# Can an Eckart barrier gain a bound state and keep its transmission probability?

I model the collinear exchange H + H₂ → H₂ + H by one reaction coordinate $x$ and a symmetric Eckart barrier, $V_0(x)=V_b\,\mathrm{sech}^2(x/a)$. I want to add a bound state by a Darboux transformation. What happens to the transmission and reflection amplitudes after one step, and after $N$ steps? What is the smallest example in which I can solve the old and the new potential separately and compare?

## Answer

Each step multiplies the two amplitudes by phase factors of opposite sign, so the probabilities stay the same. The smallest example has one channel and one added level: in reduced units, the barrier $\tfrac14\,\mathrm{sech}^2y$ turns into the well $-\tfrac34\,\mathrm{sech}^2y$.

### Conventions

Take a constant mass $\mu$ along $x$ and set

$$y=\frac xa,\qquad \varepsilon=\frac{\hbar^2}{2\mu a^2},\qquad U=\frac V\varepsilon,\qquad E=\varepsilon k^2 .$$

With primes for $d/dy$, the Schrödinger equation is $H_0\phi=-\phi''+U_0\phi=k^2\phi$. Let $U_0$ be real, smooth and exponentially decaying at both ends. For $k>0$ and time dependence $e^{-iEt/\hbar}$, a wave incident from the left defines the amplitudes:

$$\phi\to e^{iky}+Re^{-iky}\quad(y\to-\infty),\qquad \phi\to Te^{iky}\quad(y\to+\infty).$$

### The general statement

Choose as the *seed* a positive solution of $H_0\psi=-\kappa^2\psi$, with $\kappa>0$, that grows like $e^{\kappa|y|}$ at both ends. Then $w=\psi'/\psi$ is smooth, tends to $\pm\kappa$ as $y\to\pm\infty$, and obeys $w'+w^2=U_0+\kappa^2$. With $A=d/dy-w$ and $A^\dagger=-d/dy-w$, this means $H_0=A^\dagger A-\kappa^2$. Reversing the factors defines $H_1=AA^\dagger-\kappa^2$, whose potential is

$$U_1=U_0-2(\ln\psi)''=2w^2-2\kappa^2-U_0. \tag{1}$$

Since $A^\dagger(1/\psi)=0$, the function $1/\psi$ is an eigenfunction of $H_1$ at $-\kappa^2$. It is normalizable because $\psi$ grows at both ends, and it is the ground state because $AA^\dagger\ge0$. The relations $H_1A=AH_0$ and $A^\dagger H_1=H_0A^\dagger$ pair the remaining bound states of $H_1$ with those of $H_0$.

The first relation also makes $A\phi$ a scattering solution of $H_1$, with

$$A\phi\to\begin{cases}(ik+\kappa)\,e^{iky}+(\kappa-ik)\,R_0\,e^{-iky}, & y\to-\infty,\\ (ik-\kappa)\,T_0\,e^{iky}, & y\to+\infty.\end{cases}$$

The two outgoing waves acquire opposite factors. Dividing by the incident coefficient $ik+\kappa$ gives

$$T_1=s(\kappa)\,T_0,\qquad R_1=-s(\kappa)\,R_0,\qquad s(\kappa)=\frac{k+i\kappa}{k-i\kappa}=e^{2i\arctan(\kappa/k)}. \tag{2}$$

For $N$ steps, take real solutions $\psi_j$ of the original equation at $-\kappa_j^2$, with $0<\kappa_1<\dots<\kappa_N$. Let $W_j$ be the Wronskian of the first $j$ of them, with $W_0=1$, and require each $W_j/W_{j-1}$ to be nodeless and to grow at both ends.

The first $j-1$ steps together map a function $f$ to $W(\psi_1,\dots,\psi_{j-1},f)/W_{j-1}$, because both maps are differential operators of order $j-1$, with leading coefficient 1, that annihilate $\psi_1,\dots,\psi_{j-1}$. The seed of step $j$ is therefore $W_j/W_{j-1}$, up to a sign. The logarithms in (1) telescope, which gives Crum's result:

$$U_N=U_0-2(\ln|W_N|)'',\qquad T_N=T_0\prod_{j=1}^N s(\kappa_j),\qquad R_N=(-1)^NR_0\prod_{j=1}^N s(\kappa_j). \tag{3}$$

### The Eckart amplitudes, found directly

Write the potential as $U=-\ell(\ell+1)\,\mathrm{sech}^2y$. The substitution $z=1/(1+e^{2y})$ leads to the hypergeometric equation, and the solution that tends to $e^{iky}$ on the right is

$$f=e^{iky}\,{}_2F_1(-\ell,\ell+1;1-ik;z).$$

On the left $1-z\sim e^{2y}$, and Gauss's connection formula gives $f\to(e^{iky}+Re^{-iky})/T$ with

$$T(\ell)=\frac{\Gamma(-\ell-ik)\,\Gamma(1+\ell-ik)}{\Gamma(-ik)\,\Gamma(1-ik)},\qquad R(\ell)=\frac{i\sin\pi\ell}{\sinh\pi k}\,T(\ell). \tag{4}$$

For a real potential $\sin\pi\ell$ is real, and flux conservation, $|T|^2+|R|^2=1$, yields

$$|T|^2=\frac{\sinh^2\pi k}{\sinh^2\pi k+\sin^2\pi\ell}. \tag{5}$$

### The smallest model

**One level.** Take $\ell=-\tfrac12$, so that

$$U_0=\tfrac14\,\mathrm{sech}^2y,\qquad \psi_1=\sqrt{\cosh y},\qquad w=\tfrac12\tanh y .$$

Here $w'+w^2=U_0+\tfrac14$, so $\psi_1$ is a seed with $\kappa_1=\tfrac12$. Equation (1) gives

$$U_1=\tfrac14\,\mathrm{sech}^2y-\mathrm{sech}^2y=-\tfrac34\,\mathrm{sech}^2y,$$

which is the Eckart potential with $\ell=\tfrac12$. The positive barrier has no bound state, so this well has a single one. It lies at $-\tfrac14$, with normalized wave function $(\pi\cosh y)^{-1/2}$.

**Two levels.** The function $\psi_2=\sinh y\,\sqrt{\cosh y}$ solves the barrier equation with $\kappa_2=\tfrac32$. It has a node, but $W_2=\psi_1\psi_2'-\psi_1'\psi_2=\cosh^2y$ has none, and $W_2/W_1=\cosh^{3/2}y$ grows at both ends. Equation (3) gives

$$U_2=\tfrac14\,\mathrm{sech}^2y-4\,\mathrm{sech}^2y=-\tfrac{15}4\,\mathrm{sech}^2y .$$

This is the case $\ell=\tfrac32$, with levels at $-\tfrac94$ and $-\tfrac14$.

**Comparison.** All three potentials are covered by (4), which was obtained without the transformation. From $\Gamma(u+1)=u\,\Gamma(u)$ and $\sin\pi(\ell+1)=-\sin\pi\ell$,

$$\frac{T(\ell+1)}{T(\ell)}=\frac{\ell+1-ik}{-\ell-1-ik}=s(\ell+1),\qquad \frac{R(\ell+1)}{R(\ell)}=-s(\ell+1).$$

For $\ell+1=\tfrac12$ and $\tfrac32$ these are the factors in (2) and (3), signs included. The pole of $s(\tfrac12)$ at $k=i/2$ appears in $T(\tfrac12)$ as the pole of $\Gamma(-\tfrac12-ik)$, at the energy of the added level. By (5), the barrier and both wells transmit with probability $\tanh^2\pi k$.

At $k=\tfrac12$, equation (4) gives:

| Steps | $\ell$ | Re $T$ | Im $T$ | Re $R$ | Im $R$ | $\lvert T\rvert^2$ |
|---|---|---|---|---|---|---|
| 0 | −1/2 | 0.7783 | -0.4852 | -0.2108 | -0.3382 | 0.8412 |
| 1 | 1/2 | 0.4852 | 0.7783 | -0.3382 | 0.2108 | 0.8412 |
| 2 | 3/2 | -0.8551 | -0.3315 | -0.1441 | 0.3716 | 0.8412 |

At this $k$ the general statement has $s(\tfrac12)=i$ and $s(\tfrac12)\,s(\tfrac32)=-(3+4i)/5$. The rows agree with it: $T_1=iT_0$, $R_1=-iR_0$, and $T_2/T_0=R_2/R_0=-(3+4i)/5$.

### Numbers for the H + H₂ model

Take for $\mu$ the reduced mass of H and H₂, $2m_{\mathrm H}/3$, with $m_{\mathrm H}$ = 1.008 amu. Assume a range $a$ = 0.4 Å; the numbers that follow belong to this model. Then $\varepsilon$ = 19.4 meV, and the barrier solved above is 4.86 meV high.

For an assumed height $V_b$ = 0.4 eV, the strength is $g=V_b/\varepsilon$ = 20.6. This exceeds $\tfrac14$, so $\ell=-\tfrac12+i\lambda$ with $\lambda=\sqrt{g-\tfrac14}$ = 4.51, and $\sin^2\pi\ell=\cosh^2\pi\lambda$ in (5).

To find a seed, put $\psi=\cosh^\kappa y\;u(\xi)$ with $\xi=\tanh^2y$. The equation for $u$ is

$$\xi(1-\xi)\,u_{\xi\xi}+\left[\tfrac12-\left(\tfrac32-\kappa\right)\xi\right]u_\xi-\tfrac14\left(\kappa^2-\kappa+g\right)u=0,$$

so the even solution is

$$\psi=\cosh^\kappa y\;{}_2F_1\!\left(b,b^*;\tfrac12;\tanh^2y\right),\qquad b=\tfrac14-\tfrac\kappa2+\tfrac{i\lambda}2 .$$

The upper parameters are complex conjugates, so all coefficients of the series are positive and $\psi$ has no node. At $\xi=1$ Gauss's sum has the finite value $\sqrt\pi\,\Gamma(\kappa)/|\Gamma(\tfrac12-b)|^2$, so $\psi$ grows like $e^{\kappa|y|}$. It is thus a seed for every $\kappa>0$.

Place the new level at $-E_B=-\varepsilon\kappa^2$, with $E_B$ = 0.1 eV, which means $\kappa$ = 2.27. Since $w(0)=0$, equation (1) gives $V_1(0)=-V_b-2E_B$ = −0.600 eV, while $V_1(\pm a)$ = 0.235 eV. The new potential is a well between positive shoulders and is no longer of Eckart form. Its scattering data follow from (2) and (5):

| $E$ (eV) | $k$ | $\lvert T_0\rvert^2=\lvert T_1\rvert^2$ | Phase of $T_1/T_0$ (rad) |
|---|---|---|---|
| 0.3 | 3.93 | 0.0255 | 1.05 |
| 0.4 | 4.54 | 0.543 | 0.927 |
| 0.5 | 5.07 | 0.972 | 0.841 |

In the middle row $\kappa/k=\tfrac12$, so (2) predicts $s=(3+4i)/5$. Building $Af$ from the two hypergeometric functions and resolving it into plane waves at $y=\pm9$ gives $T_1/T_0$ = 0.6000 + 0.8000 $i$ and $-R_1/R_0$ = 0.6000 + 0.8000 $i$, in agreement.

Each choice of $E_B$ gives a different $V_1(0)$, hence a different potential, with the same $|T|^2$ at every positive energy. In this one-channel model, the reaction probability as a function of energy therefore determines neither the potential nor whether it has a bound state.

A narrow well with a positive shoulder replaces the top of the barrier, yet all three potentials in the figure transmit with the same probability. They are even in $x$ and are drawn for $x\ge0$: the Eckart barrier with $V_b$ = 0.4 eV and $a$ = 0.4 Å, and its partners $V_1$ for $E_B$ = 0.1 eV and 0.3 eV, whose added levels are the horizontal lines. The wells reach $V_1(0)=-V_b-2E_B$, which is -0.6 eV and -1.0 eV, respectively.

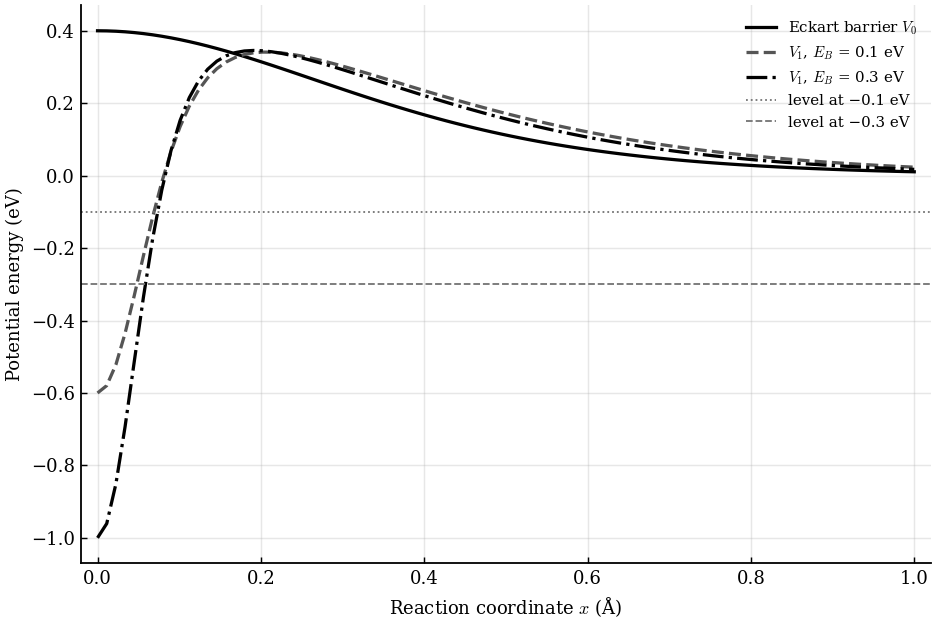

